\section*{Reading a time-constant spectrum off the negative real axis}

A heater on a block delivers the power $P(t)$, and its temperature rise is $\theta(t)$. The thermal system is linear and time-invariant, and $\theta=0$ until the power is switched on at $t=0$. With the Laplace transform $\hat f(s)=\int_0^\infty \exp(-st)\,f(t)\,dt$, the thermal impedance is
\begin{equation}
Z(s)=\frac{\hat\theta(s)}{\hat P(s)} .
\label{eq:Zdef}
\end{equation}
The step response $a(t)$ is the rise per unit power when a constant power is switched on at $t=0$. Since a unit step has the transform $1/s$, equation \eqref{eq:Zdef} gives $Z(s)=s\,\hat a(s)$.

Let $t_0$ be a fixed unit of time and write $z=\ln(\tau/t_0)$. The spectrum $R(z)$ is the thermal resistance per unit of $\ln\tau$, defined by
\begin{equation}
a(t)=\int_{-\infty}^{\infty} R(z)\left[1-\exp(-t/\tau)\right]dz,\qquad \tau=t_0\exp(z).
\label{eq:adef}
\end{equation}
Two premises are made about it: $R$ is real and continuous, and
\begin{equation}
M=\int_{-\infty}^{\infty}\frac{|R(z)|}{1+\tau/t_0}\,dz<\infty .
\label{eq:M}
\end{equation}
The goal is to recover $R$ from $Z$.

\section*{Step 1: from the step response to the impedance}

\textbf{Pause and predict.} One time constant contributes $1-\exp(-t/\tau)$ to the step response. What does it contribute to $Z(s)$?

Use the rate $\lambda=1/\tau$ as the variable, with $g(\lambda)=R(z)$ at $z=-\ln(\lambda t_0)$. Then $dz=-d\lambda/\lambda$, and the minus sign is absorbed by reversing the limits:
\begin{equation}
a(t)=\int_0^\infty g(\lambda)\,\frac{1-\exp(-\lambda t)}{\lambda}\,d\lambda,
\qquad
M=\int_0^\infty \frac{|g(\lambda)|\,t_0}{1+\lambda t_0}\,d\lambda .
\label{eq:alambda}
\end{equation}
The fraction $m=[1-\exp(-\lambda t)]/\lambda$ obeys $m\le t$ and $\lambda m\le 1$, so $m(1+\lambda t_0)\le t+t_0$. The integral for $a(t)$ therefore converges absolutely, with $|a(t)|\le M(1+t/t_0)$. For $\mathrm{Re}\,s>0$ this bound permits the $t$ and $\lambda$ integrals to be exchanged (Fubini's theorem). The inner integral is
\begin{equation}
\int_0^\infty \exp(-st)\,\frac{1-\exp(-\lambda t)}{\lambda}\,dt
=\frac1\lambda\left(\frac1s-\frac1{s+\lambda}\right)=\frac{1}{s(s+\lambda)} .
\end{equation}
Multiplication by $s$ gives
\begin{equation}
Z(s)=\int_0^\infty\frac{g(\lambda)}{\lambda+s}\,d\lambda
=\int_{-\infty}^{\infty}\frac{R(z)}{1+s\tau}\,dz .
\label{eq:stieltjes}
\end{equation}
The answer to the question is $1/(1+s\tau)$.

\section*{Step 2: continuing the impedance}

\textbf{Pause and predict.} For which $s$ can the denominator $\lambda+s$ vanish while $\lambda$ runs over the positive numbers?

It vanishes when $s=-\lambda$, on the negative real axis. Remove that axis and the origin from the complex plane. On any compact set of the remaining plane, $(1+\lambda t_0)/|\lambda+s|$ is bounded for all $\lambda\ge0$, because it is continuous and tends to $t_0$ as $\lambda\to\infty$. With \eqref{eq:M}, the first integral in \eqref{eq:stieltjes} converges uniformly there and is analytic in $s$. By the identity theorem it is the unique analytic continuation of $Z$ from $\mathrm{Re}\,s>0$ to the cut plane.

\section*{Step 3: approaching the cut}

Choose a rate $\lambda_0>0$ and put $s=-\lambda_0+i\delta$ with $\delta>0$. Since $g$ is real,
\begin{equation}
\mathrm{Im}\,Z(-\lambda_0+i\delta)
=-\int_0^\infty g(\lambda)\,\frac{\delta}{(\lambda-\lambda_0)^2+\delta^2}\,d\lambda .
\label{eq:poisson}
\end{equation}

\textbf{Pause and predict.} As $\delta\to0$ the kernel becomes a narrow peak at $\lambda_0$. What is the area under the peak, and which value of $g$ survives?

Let $\epsilon>0$. By continuity there is an $\eta$ with $0<\eta<\lambda_0$ such that $|g(\lambda)-g(\lambda_0)|<\epsilon$ whenever $|\lambda-\lambda_0|<\eta$. The area of the kernel within this window is
\begin{equation}
\int_{\lambda_0-\eta}^{\lambda_0+\eta}\frac{\delta}{(\lambda-\lambda_0)^2+\delta^2}\,d\lambda
=2\arctan\frac{\eta}{\delta}\;\longrightarrow\;\pi
\qquad(\delta\to0^+).
\end{equation}
Replacing $g(\lambda)$ by $g(\lambda_0)$ in the window changes the integral by at most $\pi\epsilon$. Outside the window, $(1+\lambda t_0)/(\lambda-\lambda_0)^2$ has a finite bound $C_\eta$, so that part of the integral is at most $\delta\,C_\eta M/t_0$ in magnitude. Together,
\begin{equation}
\left|\,\mathrm{Im}\,Z(-\lambda_0+i\delta)+2g(\lambda_0)\arctan\frac{\eta}{\delta}\,\right|
\le \pi\epsilon+\frac{\delta\,C_\eta M}{t_0} .
\end{equation}
Let $\delta\to0^+$ first. The last term vanishes, and the remaining error is at most $\pi\epsilon$. Since $\epsilon$ was arbitrary, $\mathrm{Im}\,Z(-\lambda_0+i0)=-\pi g(\lambda_0)$. Written with $\lambda_0=\exp(-z)/t_0$, this is the result:
\begin{equation}
\boxed{\;R(z)=-\frac1\pi\,\mathrm{Im}\,Z\!\left(s=-\frac{\exp(-z)}{t_0}+i0\right)\;}
\label{eq:result}
\end{equation}
If times are expressed as multiples of $t_0$, the argument reads $s=-\exp(-z)+i0$.

\textbf{Check your sign.} What happens if the axis is approached from below? Then $\delta$ is negative, the kernel in \eqref{eq:poisson} changes sign, and so does the imaginary part. The minus sign in \eqref{eq:result} belongs to the approach from above.

\section*{Step 4: a block under a wide heater}

Model the block as the half-space $x>0$, with conductivity $k$ and heat capacity per volume $C$, both constant. The heater covers the area $A$ and is wide in the sense that heat flows along $x$ alone, with uniform flux and no loss. The rise obeys
\begin{equation}
C\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial x^2},
\qquad
-kA\left.\frac{\partial\theta}{\partial x}\right|_{x=0}=P(t),
\end{equation}
starts from zero and vanishes as $x\to\infty$. For $s>0$ the transformed equation is $k\,\hat\theta''=Cs\,\hat\theta$, and its decaying solution is $\hat\theta=B\exp(-x\sqrt{Cs/k})$. The flux condition gives $AB\sqrt{kCs}=\hat P$. With the effusivity $b=\sqrt{kC}$, the impedance at the surface is
\begin{equation}
Z(s)=\frac{1}{bA\sqrt{s}} .
\label{eq:half}
\end{equation}
The root is positive for $s>0$ and is continued into the cut plane.

\textbf{Pause and predict.} What is $\sqrt{s}$ just above the negative axis at $s=-1/\tau$?

There the phase of $s$ is $\pi$, so the phase of its root is $\pi/2$ and $\sqrt{s}=i/\sqrt{\tau}$. Hence $Z=-i\sqrt\tau/(bA)$, and \eqref{eq:result} gives
\begin{equation}
R(z)=\frac{\sqrt{\tau}}{\pi bA} .
\label{eq:Rhalf}
\end{equation}

The derivation of \eqref{eq:result} assumed that a spectrum exists, so \eqref{eq:Rhalf} has to be put back. It is continuous, and $M=\sqrt{t_0}/(bA)$ is finite. With $g(\lambda)=1/(\pi bA\sqrt\lambda)$ and the substitution $\lambda=su^2$,
\begin{equation}
\int_0^\infty\frac{g(\lambda)}{\lambda+s}\,d\lambda
=\frac{2}{\pi bA\sqrt s}\int_0^\infty\frac{du}{1+u^2}
=\frac{1}{bA\sqrt s},
\end{equation}
which is \eqref{eq:half}. The spectrum also yields the step response. Integration by parts in \eqref{eq:alambda} gives
\begin{equation}
a(t)=\frac{1}{\pi bA}\int_0^\infty\frac{1-\exp(-\lambda t)}{\lambda^{3/2}}\,d\lambda
=\frac{2t}{\pi bA}\int_0^\infty\frac{\exp(-\lambda t)}{\sqrt\lambda}\,d\lambda
=\frac{2}{bA}\sqrt{\frac{t}{\pi}} .
\label{eq:step}
\end{equation}

\section*{Numerical illustration}

Let a model metal half-space stand for a copper block under a wide heater. Its conductivity of 400 W/(m K) and heat capacity per volume of 3.5 J/(cm$^3$ K) are assumed parameters, so the results are those of the model. The heater area is 1 cm$^2$, and a constant power of 100 W has been on for 1 ms.

At a time constant equal to this elapsed time, \eqref{eq:Rhalf} gives a spectrum of 0.00269 K/W per unit of $\ln\tau$. From \eqref{eq:step}, the heater has warmed by 0.954 K.

\textbf{Pause and predict.} How much of this rise comes from time constants longer than the elapsed time?

These have $\lambda<1/t$. With $u=\lambda t$, their share of the integral in \eqref{eq:step} is
\begin{equation}
f=\frac{1}{2\sqrt\pi}\int_0^1\frac{1-\exp(-u)}{u^{3/2}}\,du
=\mathrm{erf}(1)-\frac{1-\exp(-1)}{\sqrt\pi},
\end{equation}
again by parts, with $\int_0^1 u^{-1/2}\exp(-u)\,du=\sqrt\pi\,\mathrm{erf}(1)$. The share is 48.6 percent, or 0.464 K of the rise. Slightly less than half of the warming thus belongs to time constants that exceed the time the heater has been on.

The temperature rise per unit of $\ln\tau$, $P\,R(z)\,[1-\exp(-t/\tau)]$, is plotted against $\tau$ for the model half-space, with $k=$ 400 W/(m K), $C=$ 3.5 J/(cm$^3$ K), $A=$ 1 cm$^2$, $P=$ 100 W and $t=$ 1 ms held fixed. Since the axis of $\tau$ is logarithmic, equal areas under the curve are equal parts of the rise, and the area to the right of the line $\tau=t$ is the share of 48.6 percent. The curve peaks slightly to the left of this line and falls off slowly on both sides, so time constants far from the elapsed time still contribute.

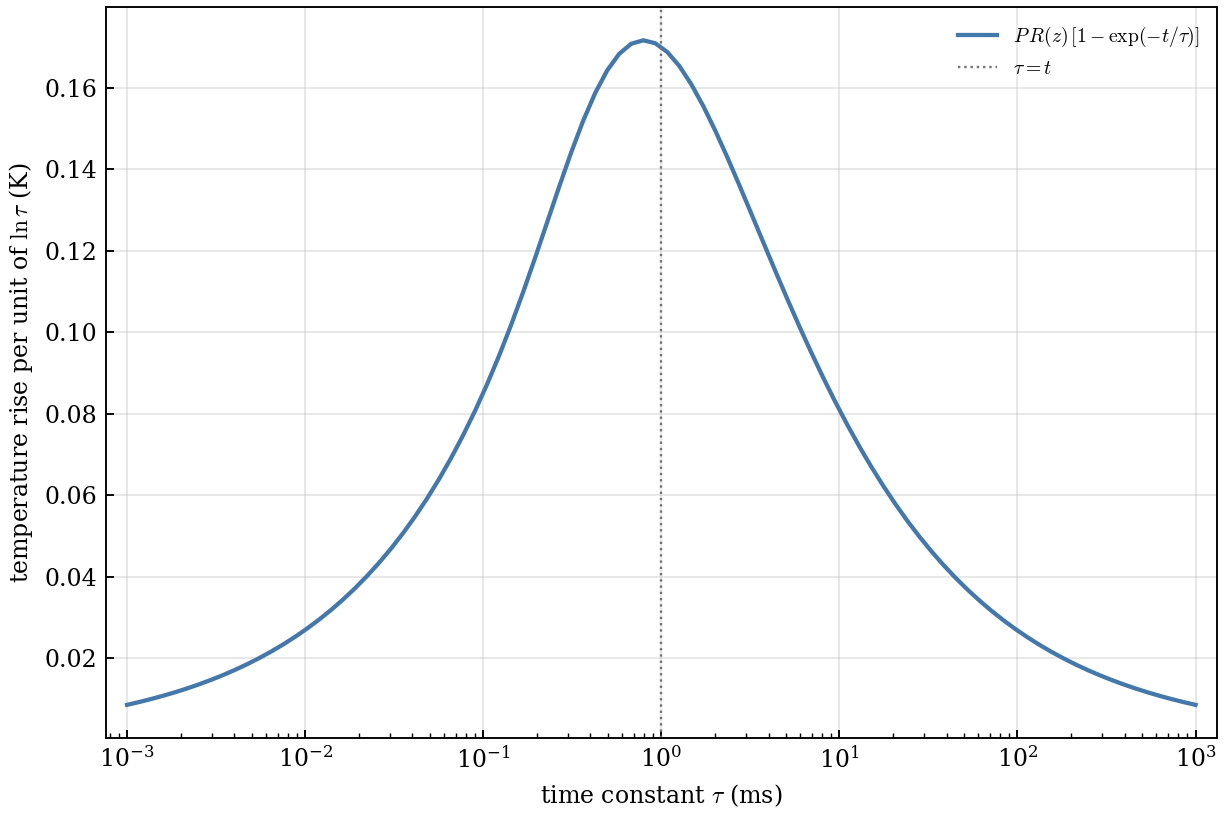

